# Negative ions in a chlorine discharge: a parabola kept too long

The first attempt below is **wrong**: it keeps the parabolic negative-ion profile although the ion recombination length is shorter than the core. Answer each prompt before reading on.

## The model

A steady, symmetric core $|x|<l$ fills the plasma. The electron density $n_{e0}$ is uniform, and the ion densities are $n_-=\alpha n_{e0}$ and $n_+=(1+\alpha)n_{e0}$. Both ion species have temperature $T_i$ and diffusion coefficient $D=D_+=D_-$. At the edges, $\alpha$ and the negative-ion flux vanish. There is no detachment.

With gas density $n_g$ and uniform rate coefficients for ionization, attachment and ion–ion recombination, write $\nu_{iz}=K_{iz}n_g$, $\nu_{att}=K_{att}n_g$ and $\rho=K_{rec}n_{e0}$. The ion fluxes obey

$$\Gamma_+'=n_{e0}[\nu_{iz}-\rho\alpha(1+\alpha)],\qquad \Gamma_-'=n_{e0}[\nu_{att}-\rho\alpha(1+\alpha)].\tag{1}$$

In a field $E$, $\Gamma_\pm=-Dn_\pm'\pm Dn_\pm eE/k_BT_i$. In the sum of the fluxes, the drift terms leave $1/(1+\alpha)$ of the positive-ion drift. We take the core as strongly electronegative and drop this remainder throughout, so $\Gamma_++\Gamma_-=-2Dn_{e0}\alpha'$. Then

$$-2D\alpha''=\nu_{iz}+\nu_{att}-2\rho\alpha(1+\alpha),\tag{2}$$

and the positive-ion flux leaving the core is $\Gamma=-2Dn_{e0}\alpha'(l)$. Averaging the negative-ion equation over the core gives

$$\nu_{att}=\rho\langle\alpha(1+\alpha)\rangle.\tag{3}$$

For a model Cl₂ parallel-plate etcher at 20 mTorr, assume:

- $l$ = 2 cm and a gas temperature of 400 K
- $n_{e0}$ = 2 × 10⁹ cm⁻³ and $D$ = 500 cm²/s
- $K_{att}$ = 2 × 10⁻¹⁰ cm³/s and $K_{rec}$ = 5 × 10⁻⁸ cm³/s

The ideal gas law gives $n_g$ = 4.83 × 10¹⁴ cm⁻³, so $\nu_{att}$ = 9.66 × 10⁴ s⁻¹. We seek the central value $\alpha_0$, the flux $\Gamma$ and the $K_{iz}$ that sustains this model discharge.

## The wrong attempt

Treat recombination as weak. By (3) attachment is then weak too, and (2) becomes

$$-2D\alpha''=\nu_{iz}.\tag{W}$$

Its solution is

$$\alpha=\alpha_0\left(1-\frac{x^2}{l^2}\right),\qquad \alpha_0=\frac{K_{iz}n_gl^2}{4D}.\tag{4}$$

> **Predict.** What does (3) become for this profile?

The bracket in (4) averages to $2/3$ and its square to $8/15$, so

$$K_{att}n_g=K_{rec}n_{e0}\left(\frac{8}{15}\alpha_0^2+\frac23\alpha_0\right).\tag{5}$$

The positive root is $\alpha_0$ = 41.9. Equation (4) then gives $\nu_{iz}$ = 2.10 × 10⁴ s⁻¹, and the edge slope gives $\Gamma=4Dn_{e0}\alpha_0/l$ = 8.39 × 10¹³ cm⁻² s⁻¹. **All three values are wrong.**

## The symptom

> **Predict.** In a steady core that loses positive ions, which is larger, $\nu_{iz}$ or $\nu_{att}$?

Subtract the two equations (1) and integrate from $0$ to $l$. Recombination cancels, whatever the profile:

$$\Gamma=n_{e0}l\,(\nu_{iz}-\nu_{att}).\tag{6}$$

An outward flux requires $\nu_{iz}>\nu_{att}$. The attempt has $\nu_{iz}/\nu_{att}$ = 0.217: electrons attach faster than they are made. Equation (6) sends the positive ions inward while the slope sends them outward.

## The faulty line

> **Predict.** Did the error enter in (W) or in the averaging that led to (5)?

It entered in (W). By (3), the discarded terms $\nu_{att}-2\rho\alpha(1+\alpha)$ average to $-\nu_{att}$, so dropping them requires $\nu_{att}\ll\nu_{iz}$. Define the recombination length

$$\lambda(\alpha)=\sqrt{\frac{D}{\rho(1+2\alpha)}}.$$

Equations (4) and (5) then give

$$\frac{\nu_{att}}{\nu_{iz}}=\frac{l^2}{15\,\lambda(\alpha_0)^2}\,\frac{4\alpha_0+5}{4\alpha_0+2}.$$

For large $\alpha_0$ the parabola therefore needs $l^2\ll15\lambda^2$. The attempt has $l/\lambda(\alpha_0)$ = 8.24, and the discarded terms are on average 4.6 times the retained one in magnitude.

## The mended derivation

> **Predict.** What shape does (2) give when $l\gg\lambda$?

The profile has a flat top at the level $\alpha_*$ where the right side of (2) vanishes:

$$2\rho\alpha_*(1+\alpha_*)=\nu_{iz}+\nu_{att}.\tag{7}$$

Put $u=\alpha_*-\alpha$, $b=1+2\alpha_*$ and $\lambda=\lambda(\alpha_*)$. Equation (2) becomes

$$\lambda^2u''=u-\frac{u^2}{b},$$

so a small deficit $u$ decays inward over the length $\lambda$. For $l\gg\lambda$, take $u$ and $u'$ to vanish far from the edge. Multiplying by $u'$ and integrating gives $\lambda^2u'^2=u^2-2u^3/3b$, which for $0<x<l$ is solved by

$$u=\frac{3b}{2}\,\mathrm{sech}^2\!\left(\frac{l-x}{2\lambda}+c\right).$$

The edge condition $u(l)=\alpha_*$ fixes $c$, and the edge slope fixes the flux:

$$\tanh c=\sqrt{1-\frac{2\alpha_*}{3b}},\qquad \Gamma=\frac{2Dn_{e0}\alpha_*\tanh c}{\lambda}.\tag{8}$$

> **Predict.** Which equation now replaces (5)?

Eliminate $\nu_{iz}$ between (6) and (7), insert (8), and use $D=\rho b\lambda^2$:

$$\alpha_*(1+\alpha_*)-\frac{\lambda}{l}\,b\,\alpha_*\tanh c=\frac{\nu_{att}}{\rho}.\tag{9}$$

The root is $\alpha_*$ = 34.6, with $\lambda$ = 0.267 cm and $l/\lambda$ = 7.49. The two edge layers contribute equally at the midplane, so the relative deficit there is $2u(0)/\alpha_*$ = 0.0013, consistent with the flat top, so we set $\alpha_0=\alpha_*$. Equation (7) gives $\nu_{iz}/\nu_{att}$ = 1.55, and the symptom is gone.

## The size of the error

| Model result | Parabola (wrong) | Flat top | Wrong / mended |
|---|---|---|---|
| $\alpha_0$ | 41.9 | 34.6 | 1.21 |
| $K_{iz}$ (cm³/s) | 4.34 × 10⁻¹¹ | 3.10 × 10⁻¹⁰ | 0.140 |
| $\Gamma$ (cm⁻² s⁻¹) | 8.39 × 10¹³ | 2.12 × 10¹⁴ | 0.395 |

> **Predict.** Can you rescue the parabola by keeping (5) and taking $\nu_{iz}$ from (6)?

That patch gives $\nu_{iz}=\nu_{att}+4D\alpha_0/l^2$, which removes the symptom but is still 21% too low. The ion flux remains too small by a factor of 2.5, because the parabola has an edge slope of magnitude $2\alpha_0/l$, whereas the mended profile falls over the recombination length with slope $\alpha_*\tanh c/\lambda$.

How can the parabola overestimate $\alpha_0$ and still carry too little flux? The plot shows both profiles $\alpha(x)$ for the model discharge, from the midplane to the edge at $l$ = 2 cm, with a line marking one recombination length, $\lambda$ = 0.267 cm, inside the edge. The parabola starts higher, at 41.9, but spreads its fall over the whole half-width, while the mended profile stays near $\alpha_*$ = 34.6 and then drops within a few $\lambda$, reaching the edge with a slope, and hence a flux, 2.5 times as large.

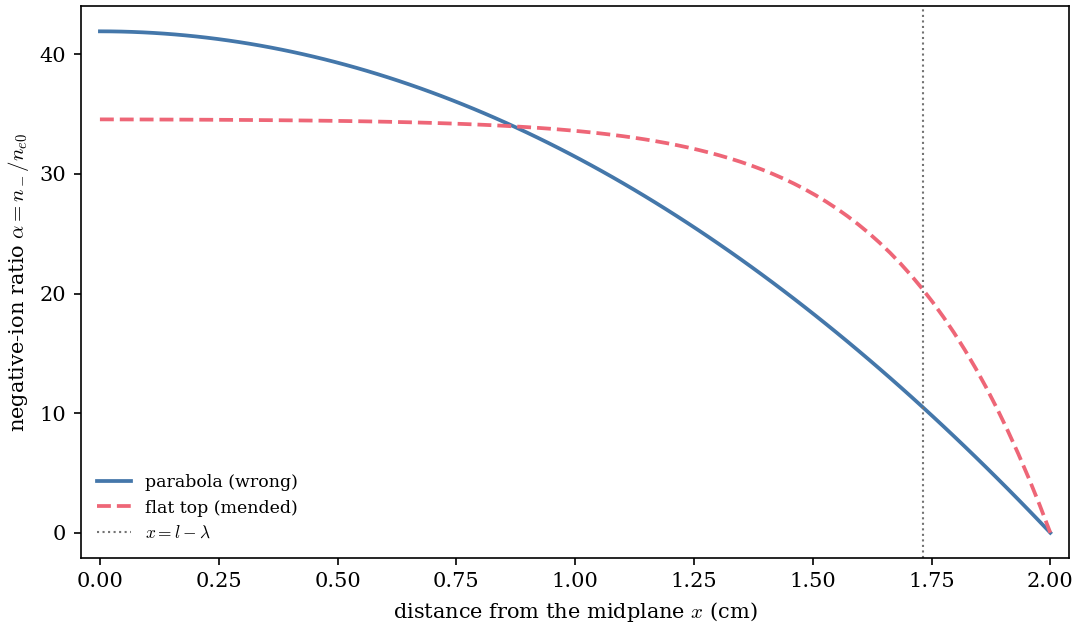

